Dear colleague,

A random layer of point-like dots buried at depth H produces a surface strain whose Fourier amplitude is proportional to q exp(−qH). This amplitude is largest at the wave number q = 1/H, so the dot density of the next layer is modulated most strongly at the wavelength 2πH. I derive this for you from elasticity, show how that wavelength differs from a distance between neighbouring dots, carry the calculation through a stack of many layers, and evaluate it for GaN dots with AlN spacers.

My premises are the following five, and they set the range of validity.

(a) The crystal fills the half-space z > 0, where z is the depth below a flat, traction-free surface and r = (x, y) is the lateral position. It is linearly elastic and isotropic, with the same shear modulus μ and Poisson ratio ν in dots and spacers. Tension counts as positive.

(b) Each dot is coherent and has a volume V, concentrated at its centre. It has the stress-free strain ε₀ in all three directions, and ε₀ > 0 means that its free lattice is larger than that of the spacer. Successive layers lie a distance H apart, and the last buried layer lies at depth H below the surface on which the next one nucleates.

(c) In the first layer the dots are placed independently and uniformly, with mean areal density n. They form a Poisson distribution.

(d) In each later layer the dots nucleate independently, with a probability per area proportional to exp(−W/kT). Here W is the nucleation barrier, k is Boltzmann's constant and T is the growth temperature. The critical nucleus is a thin, flat, coherent patch of fixed volume v, with the misfit and elastic constants of the dots. Its elastic energy carries the whole position dependence of W. Each nucleus grows in place to the volume V, and the mean density is again n.

(e) The variation of W over the surface is small compared with kT, and I keep it to first order.

I work on a square of area Ω, with a side much larger than H and with periodic displacements. The Fourier transform of a function f is f_q = ∫ f(r) exp(−iq·r) d²r. Outside scalar products and function arguments, q and r denote the lengths of the vectors.

The first task is to find the strain that reaches the surface. Let u be the displacement, e_ij = (∂_i u_j + ∂_j u_i)/2 the strain, and ε* the local stress-free strain, equal to ε₀ inside a dot and zero outside. Hooke's law reads

σ_ij = 2μ { e_ij + δ_ij [ν div u − (1 + ν) ε*]/(1 − 2ν) }.   (1)

Mechanical equilibrium requires the divergence of this stress to vanish, which gives

(1 − 2ν) ∇²u + ∇(div u) = 2(1 + ν) ∇ε*.   (2)

A buried layer has ε* = ε₀ t(r) δ(z − H), where t(r) is the dot volume per unit area. Equation (2) is linear, so I can treat one Fourier component of t at a time. By isotropy I may lay the x axis along its wave vector and write t = t₀ cos qx, with u_y = 0.

A particular solution is a gradient, u = ∇ψ. It satisfies (2) if ∇²ψ = [(1 + ν)/(1 − ν)] ε*. Because (∂_z² − q²) exp(−q|z − H|) = −2q δ(z − H), this equation is solved by

ψ = −[(1 + ν)/(1 − ν)] (ε₀t₀/2q) exp(−q|z − H|) cos qx.

Between the layer and the surface this becomes

ψ = −A exp(qz) cos qx,   A = (1 + ν) ε₀t₀ exp(−qH)/[2(1 − ν)q].   (3)

In that region both div u and ε* vanish, so (1) reduces to σ_ij = 2μ ∂_i∂_jψ. At z = 0 the particular solution therefore has

u_x = qA sin qx,   σ_zz = −2μq²A cos qx,   σ_xz = 2μq²A sin qx.   (4)

These tractions must be cancelled by a source-free solution that decays with depth. With constants B and C, take

u_x = −q(B + Cz) exp(−qz) sin qx,
u_z = −[q(B + Cz) + (3 − 4ν)C] exp(−qz) cos qx.

Differentiation gives div u = 2(1 − 2ν) qC exp(−qz) cos qx. The x and z components of ∇²u are 2q²C exp(−qz) times sin qx and cos qx respectively. The two terms on the left of (2) thus cancel, as required. By (1), this field has the surface tractions

σ_zz = 2μq [qB + 2(1 − ν)C] cos qx,
σ_xz = 2μq [qB + (1 − 2ν)C] sin qx.

Adding those of (4) and setting each sum to zero gives

qB + 2(1 − ν)C = qA,   qB + (1 − 2ν)C = −qA.

The difference of these equations is C = 2qA, and then B = −(3 − 4ν)A. The total lateral displacement at the surface is

u_x = q(A − B) sin qx = 4(1 − ν) qA sin qx.

I define the surface strain as the relative change of surface area, θ = e_xx + e_yy at z = 0. Differentiating u_x and inserting A from (3) gives

θ = 2(1 + ν) ε₀t₀ q exp(−qH) cos qx.   (5)

The factor q comes from differentiating the displacement, and the exponential comes from the decay of ψ between the layer and the surface. A laterally uniform layer, such as a wetting layer, has q = 0 and contributes nothing to θ.

Now let the layer consist of dots at the positions r_j, so that t(r) = V Σ_j δ(r − r_j). Applying (5) to every Fourier component gives

θ_q = G(q) ρ_q,   G(q) = 2(1 + ν) ε₀V q exp(−qH),   (6)

where ρ_q = Σ_j exp(−iq·r_j) is the transform of the dot density. A volume element at lateral position r′ and depth z′ enters (6) with the weight exp(−iq·r′ − qz′). This weight is a harmonic function, so by the mean-value theorem its average over a sphere equals its value at the centre. A fully buried spherical dot therefore acts as a point dot.

The field θ₁ of one dot is the inverse transform of G. The angular integral produces the Bessel function J₀, and the radial integral follows from the Laplace transform

∫₀^∞ exp(−qD) J₀(qr) dq = (D² + r²)^(−1/2),   D > 0.   (7)

Differentiating (7) twice with respect to D and putting D = H gives

θ₁(r) = (1/2π) ∫₀^∞ G(q) J₀(qr) q dq = [(1 + ν) ε₀V/π] (2H² − r²)/(H² + r²)^(5/2).   (8)

For ε₀ > 0 the surface is stretched within r = √2 H of the point above the dot and compressed beyond it.

To describe a whole layer I use the structure factor S(q) = ⟨|ρ_q|²⟩/(nΩ) for q ≠ 0, where the brackets average over the arrangements of the dots. The square |ρ_q|² is a double sum over dots. Under premise (c), a term with two different dots has a random phase and averages to zero, while each dot paired with itself contributes 1. The mean number of dots is nΩ, so the first layer has S₁ = 1 at every q. By (6), the root-mean-square amplitude of the surface strain is then

⟨|θ_q|²⟩^(1/2) = 2(1 + ν) ε₀V (nΩ)^(1/2) q exp(−qH).   (9)

The derivative of q exp(−qH) is (1 − qH) exp(−qH), which is positive below q = 1/H and negative above it. The amplitude thus has a single maximum, at

q = 1/H,   that is, at the wavelength L = 2πH.   (10)

The buried layer has a flat spectrum, so this length is set by the spacer. The misfit, the dot volume, the density and the Poisson ratio all stand in the prefactor of (9) and do not move the maximum.

The next step is to turn the strain into a nucleation probability. The thin patch of premise (d) takes on the in-plane strain of the surface below it and is free of stress in the z direction. Its elastic strains are a = e_xx − ε₀, b = e_yy − ε₀ and the shear e_xy. Its energy per volume is that of plane stress,

f = [μ/(1 − ν)] (a² + b² + 2νab) + 2μ e_xy².

To first order in the strain from the buried dots this is

f = Mε₀² − Mε₀θ,   M = 2μ(1 + ν)/(1 − ν),

where M is the biaxial modulus. The barrier therefore changes by −Mε₀vθ. By (8) this change is proportional to −ε₀² above a buried dot, so the barrier is lowered there for either sign of the misfit. Define

w(r) = Mε₀v θ(r)/kT.

The local nucleation density is proportional to exp w. Since G(0) = 0, the area average of w vanishes, and under premise (e) the normalised density is n(1 + w).

For a given strain field, the second layer is a Poisson distribution with this density. Its transform is the conditional mean n w_q plus a fluctuation η_q. The fluctuation has zero mean whatever the buried arrangement, so it is uncorrelated with that arrangement. Its mean square is the mean number of dots, nΩ. With s = qH, equation (6) gives

ρ_q(second layer) = g s exp(−s) ρ_q(first layer) + η_q,

g = 2(1 + ν) Mε₀² vVn/(H kT).   (11)

The dimensionless number g measures the coupling between layers. Squaring and averaging removes the cross term and leaves

S₂(q) = 1 + g² s² exp(−2s).   (12)

This is the result you can compare with a measured structure factor. Above the flat background stands a peak of height g² exp(−2) at q = 1/H. The excess S₂ − 1 falls to half its maximum at s = 0.381 and s = 2.08, so the peak is wider than its distance from the origin. The position q = 1/H refers to S₂ at a point of the q plane, or to its average over directions. If you sum the excess around rings of radius q, the circumference supplies another factor s, and the maximum of s³ exp(−2s) lies at q = 3/(2H).

To see what the peak means in real space, consider the density of pairs of second-layer dots at separation r. It is n²⟨[1 + w(0)][1 + w(r)]⟩ = n²[1 + h(r)], where h(r) = ⟨w(0)w(r)⟩. The mean square of n w_q is nΩ(S − 1), so the Wiener–Khinchin theorem gives

h(r) = [1/(2πnH²)] ∫₀^∞ (S − 1) J₀(sr/H) s ds.   (13)

Insert (12), and evaluate the integral by differentiating (7) three times with respect to D and putting D = 2H. With ξ = r/H the result is

h(r) = [3g²/(πnH²)] (8 − 3ξ²)/(4 + ξ²)^(7/2).   (14)

Pairs are more frequent than in a random layer for r < √(8/3) H and less frequent at all larger separations. There is no shell of preferred neighbours at r = 2πH. The length (10) is the wavelength of the strongest density modulation, while the mean area per dot remains 1/n by premise (d).

The same formulas turn premise (e) into numbers. By (8) and (11), the value of w above a single dot is w₀ = g/(πnH²). By (14), the variance of w is h(0) = 3g²/(16πnH²). Both w₀ and the square root of this variance must be small compared with 1.

In a taller stack, each new layer feels all the layers below it, at depths H, 2H, 3H and so on. Number the layers from the bottom, drop the index q, and collect the first m layers in the sum

P_m = Σ ρ_j exp[−(m + 1 − j)s],   j = 1, …, m,   with P₀ = 0.

The strains add, so the step that led to (11) now gives ρ_(m+1) = g s P_m + η_(m+1). Burying this new layer moves every layer down by H, and hence

P_(m+1) = exp(−s) [P_m + ρ_(m+1)] = Λ P_m + exp(−s) η_(m+1),

Λ = (1 + gs) exp(−s).   (15)

The fluctuations of different layers are uncorrelated. Each step therefore multiplies the mean square of P by Λ² and adds nΩ exp(−2s). Summing the geometric series gives

S_(m+1) = 1 + g² s² exp(−2s) [1 − Λ^(2m)]/(1 − Λ²),   (16)

where the quotient is read as m if Λ = 1. For m = 1 this returns (12). The behaviour for large m follows from Λ = 1 at s = 0 and from the derivative dΛ/ds = (g − 1 − gs) exp(−s).

For g < 1 the derivative is negative, so Λ < 1 at every s > 0. The structure factor then saturates at

S_∞ = 1 + g² s²/[exp(2s) − (1 + gs)²].   (17)

The derivative of (17) has the sign of (1 − s) exp(2s) − 1 − gs. This function starts from zero with the positive slope 1 − g, is concave because its second derivative is −4s exp(2s), and is negative at s = 1. The peak thus lies at the single root between 0 and 1 of

(1 − s) exp(2s) = 1 + gs.   (18)

The deeper layers shift the peak to a wavelength longer than 2πH. As g tends to zero, the root tends to 0.797 and the wavelength to 7.89 H.

For g > 1, Λ rises above 1 and has its maximum at s* = 1 − 1/g. There the second derivative of ln Λ, which is −g²/(1 + gs)², equals −1. Near the maximum, Λ^(2m) is therefore proportional to exp[−m(s − s*)²]. The peak of (16) grows from layer to layer. For large m its width falls as 1/√m, and its position tends to the wavelength

L* = 2πH g/(g − 1).   (19)

This limit tends to 2πH for large g. Because Λ > 1 around s*, the variance of w, given by (13) at r = 0, grows without bound with m. For (19) to describe a stack, m must therefore be large enough for the peak to have approached s*, while this variance is still small, as premise (e) requires. Since g = πnH²w₀, having g > 1 together with small w₀ requires πnH² to be large, so the period L* describes a modulation that spans many dots.

For the illustration, take GaN dots separated by AlN spacers with H = 8 nm, grown at T = 1000 K. I match the isotropic medium to the basal-plane stiffnesses of AlN, using the compiled values C₁₁ = 410.5 GPa and C₁₂ = 148.5 GPa (Oses 2018). This gives μ = (C₁₁ − C₁₂)/2 = 131 GPa, ν = C₁₂/(C₁₁ + C₁₂) = 0.266 and M = 452 GPa. I assume a misfit ε₀ = 0.025, a dot volume V = 10 nm³, a nucleus volume v = 0.5 nm³ and a density n = 0.01 nm⁻². These four are assumed parameters, and the results that depend on them belong to the model. A sphere of volume V has a radius of 1.34 nm and is fully buried at depth H.

By (8), one dot stretches the surface above it by θ₁(0) = 3.93 × 10⁻⁴ and lowers the barrier there by 13.9 meV. This makes w₀ = 0.161, and the root-mean-square value of w over the first spacer is 0.099. Both are below one fifth, in line with premise (e). Equation (11) gives g = 0.323.

The strain from the first layer and the structure factor of the second both peak at q = 0.125 nm⁻¹, which is the wavelength 2πH = 50.3 nm. This value is independent of the four assumed parameters, and it is 5.0 times the model's mean dot distance 1/√n = 10 nm. The peak rises 0.0142 above the background of 1, and its half-height points lie at the wavelengths 24.2 nm and 132 nm.

Since g < 1, a tall stack of these layers saturates according to (17), with a root-mean-square w of 0.11, still below one fifth. The root of (18) is s = 0.695, and the peak height there is 0.0201. In this model the favoured wavelength thus moves from 50.3 nm in the second layer to 72.3 nm at the top of a tall stack.

The excess S − 1 of the structure factor is plotted against q for the second, third and fourth layers, from (16), and for a tall stack, from (17), with H = 8 nm and g = 0.323. As layers are added, the broad peak rises and moves from q = 1/H = 0.125 nm⁻¹ towards 0.0869 nm⁻¹. The curves merge at large q, because the short-wavelength strain of the deeper layers dies out before it reaches the surface.

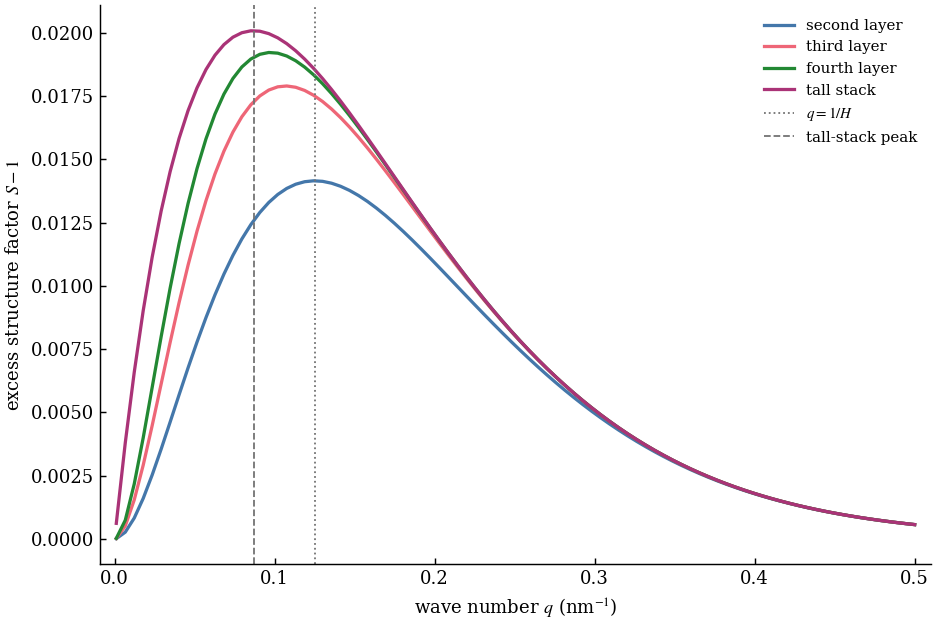

